# Reading the exchange hole from a row of sticks

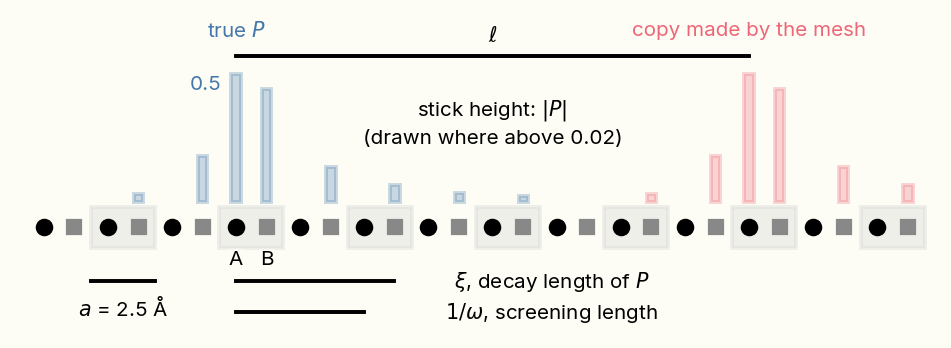

The chain is a model with two sites per cell, alternating strong and weak hopping, and one filled band. Each blue stick gives $|P|$, the density matrix for one spin, between site A and the site below the stick. The stick on A, marked 0.5, sets the scale; heights can be read to about 0.01. The pink sticks are a repeat caused by coarse momentum sampling, so leave them out.

| Site | $\lvert P\rvert$ | $P^2$ |
|---|---|---|
| second grey left of A | 0.03 | 0.001 |
| first grey left of A | 0.18 | 0.032 |
| A itself | 0.50 | 0.250 |
| B | your reading | square it |
| first grey right of B | 0.14 | 0.020 |
| second | 0.07 | 0.005 |
| third | 0.04 | 0.002 |
| fourth | 0.02 | 0.000 |

**What the squares tell**

Each site holds on average 0.5 electron of each spin. If one electron is found on A, the Pauli principle lowers the same-spin density elsewhere. For this single-determinant state, the amount missing from a site is $P^2/0.5 = 2P^2$. This is the exchange hole, and over all sites it adds up to one electron.

Now compare the six outer sticks with the one on A. Their heights add up to 0.48, almost the height of A's stick. Their squares add up to only 0.06, so together they hold 0.12 of the hole, against 0.50 on A. Squaring makes the hole much more compact than the row of sticks.

**Your estimate**

With one electron on A, how likely is a second one of the same spin on B? Read B's stick and work out

$$0.5 - 2P_{AB}^2 .$$

To check your reading, add $2P_{AB}^2$ to 0.50 and 0.12: the total should be 1 to within about 0.03.

Do the same for the next black site. It has no stick, and in this model $P$ is exactly zero there, so the answer stays at 0.5. The same-spin electron avoids B, yet ignores the black site beyond it.